# Lamellae locked to a guide pitch: two springs and one interface

A guide pattern of pitch $P$ that holds $n$ lamellar periods forces each period to be $P/n$ instead of the bulk value $L_0$. The free energy per chain is then

$$F=\frac{F_0}{3}\left(x^2+\frac{2}{x}\right),\qquad x=\frac{P}{nL_0},$$

where $F_0$ is its bulk minimum. A model that gives this law has two springs, one for each block of the copolymer, and one interface.

## Premises and conventions

- The model system is a silicon-containing diblock copolymer with $L_0=$ 16 nm on a guide of pitch $P=$ 66 nm, with $n=4$.
- The lamellae are straight and stand upright, with their normal along the pitch direction. One period $L$ holds two A–B interfaces.
- Segregation is strong: the interfaces are sharp, and their tension $\gamma$ does not depend on $L$.
- Each chain has $N$ segments of length $a$ and volume $v_0$, the same in both blocks. A fraction $f$ of them belongs to block A. The melt is incompressible.
- Each chain has its A–B joint at an interface and its two ends at the mid-planes of the adjacent lamellae.
- The guide adds the same free energy for every whole $n$.
- Terms that do not depend on $L$ are dropped. This fixes the zero from which $F$ and $F_0$ are counted.

## The model

**Springs.** The projection of a Gaussian block of $N_i$ segments on the lamellar normal has variance $N_ia^2/3$. Minus $k_BT$ times the logarithm of its normal distribution is a spring energy, $\frac{3}{2}k_BT\,h_i^2/(N_ia^2)$, for an extension $h_i$.

The A block spans half an A lamella, so $h_A=fL/2$. Likewise $h_B=(1-f)L/2$. With $N_A=fN$ and $N_B=(1-f)N$ the two energies add up to

$$F_{\rm el}=\frac{3k_BT}{2Na^2}\left[f+(1-f)\right]\frac{L^2}{4}=AL^2,\qquad A=\frac{3k_BT}{8Na^2}.$$

The fraction $f$ cancels. The spring forces $3k_BT\,h_i/(N_ia^2)$ are equal in the two blocks, so the joint is in balance at the place that incompressibility gives it.

**Interface.** A chain occupies the volume $Nv_0=\Sigma L/2$, where $\Sigma$ is its interface area. Hence

$$F_{\rm int}=\gamma\Sigma=\frac{B}{L},\qquad B=2\gamma Nv_0.$$

## Closed-form solution

The sum $F(L)=AL^2+B/L$ has the derivative $2AL-B/L^2$, which vanishes at

$$L_0^3=\frac{1}{2}\,\frac{B}{A}=\frac{8\gamma N^2a^2v_0}{3k_BT}.$$

The second derivative $2\left(A+B/L^3\right)$ is positive, so this is the minimum. Putting $B=2AL_0^3$ and $L=xL_0$ into $F$ gives

$$F=AL_0^2\left(x^2+\frac{2}{x}\right),\qquad F_0=3AL_0^2=\frac{9k_BT\,L_0^2}{8Na^2}.$$

This is the general statement. At the minimum one third of $F_0$ is stretching and two thirds are interface.

With the strain $e=x-1$, the excess factorises without approximation:

$$F-F_0=\frac{F_0}{3}\,\frac{(x-1)^2(x+2)}{x}=F_0e^2\,\frac{1+e/3}{1+e}.$$

For $e\to0$ the last fraction tends to 1, which leaves $F-F_0\simeq F_0e^2$. For $e>0$ the fraction is below 1, and for $-1<e<0$ it is above 1. Compression therefore costs more than stretching by the same $|e|<1$.

## Why the periods share the strain equally

Let the periods within one guide pitch be $L_1,\dots,L_n$, with sum $P$. Per unit interface area, a period $L_i$ contains $2/\Sigma_i=L_i/(Nv_0)$ chains. The free energy of the guide cell per unit interface area is thus

$$\sum_{i=1}^{n}\frac{L_i}{Nv_0}F(L_i)=\frac{1}{Nv_0}\sum_{i=1}^{n}\left(AL_i^3+B\right).$$

Since $L^3$ is strictly convex for $L>0$, the sum at fixed $P$ and $n$ is smallest when every $L_i=P/n$. One value of $x$ then describes the whole cell.

## Numbers

The assumed chain parameters are $N=$ 150, $a=$ 0.6 nm and $v_0=$ 0.2 nm³. The energies below are results of this model.

The given $L_0$ fixes the tension at $\gamma/(k_BT)=$ 0.948 nm⁻², and the bulk minimum is $F_0=$ 5.33 $k_BT$ per chain.

On the guide, $L=P/4=$ 16.5 nm, so the lamellae are stretched by 3.12 %. The two parts of the free energy per chain, in units of $k_BT$, are:

| State | Springs, $AL^2$ | Interface, $B/L$ |
|---|---:|---:|
| Bulk, $L=L_0$ | 1.78 | 3.56 |
| Locked, $L=P/4$ | 1.89 | 3.45 |

Stretching raises the spring energy and lowers the interface energy. To first order in $e$ the two changes cancel, and the quadratic cost remains.

The next table compares the excess from the springs and the interface, $AL^2+B/L-F_0$, with the general law and with its small-strain form. Energies are in $k_BT$ per chain.

| $n$ | $L$ (nm) | $e$ (%) | Two-spring model | General law | $F_0e^2$ |
|---:|---:|---:|---:|---:|---:|
| 3 | 22 | 37.5 | 0.614 | 0.614 | 0.750 |
| 4 | 16.5 | 3.12 | 0.00510 | 0.00510 | 0.00521 |
| 5 | 13.2 | −17.5 | 0.186 | 0.186 | 0.163 |

The model and the general law agree in every row. For $n=4$ the quadratic form is too high by 2.06 % of the excess. For $n=5$, where the lamellae are compressed, it is too low.

## Which $n$ the guide selects

The number of chains per guide cell and unit interface area is $P/(Nv_0)$, whatever $n$ is. The $n$ with the lowest $F$ per chain therefore has the lowest total free energy. Setting the free energies for $n$ and $n+1$ equal gives the pitch at which they cross:

$$\frac{P_{n,n+1}}{L_0}=\left[\frac{2n^2(n+1)^2}{2n+1}\right]^{1/3}.$$

At fixed $P$, the function $x^2+2/x$ with $x=P/(nL_0)$ is convex in $n$, so an $n$ that beats both neighbours beats all others. Four periods have the lowest free energy for pitches between 55.2 nm and 71.4 nm. The guide pitch of 66 nm lies in this window, and the strain would vanish at $4L_0=$ 64 nm. The window depends on $L_0$ but not on the assumed $N$, $a$ and $v_0$.

The plot below shows the free energy per chain against the guide pitch for four periods and for the better of three and five, with $L_0=$ 16 nm and the assumed chain parameters held fixed. The curves cross at $P_{3,4}$ and $P_{4,5}$, and between these pitches four periods lie lowest. The given pitch of 66 nm is close to the minimum of the $n=4$ curve.

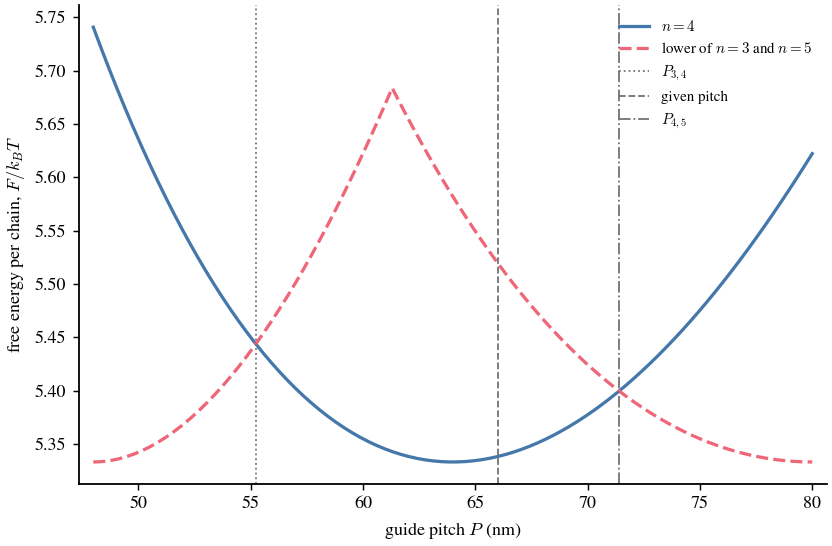

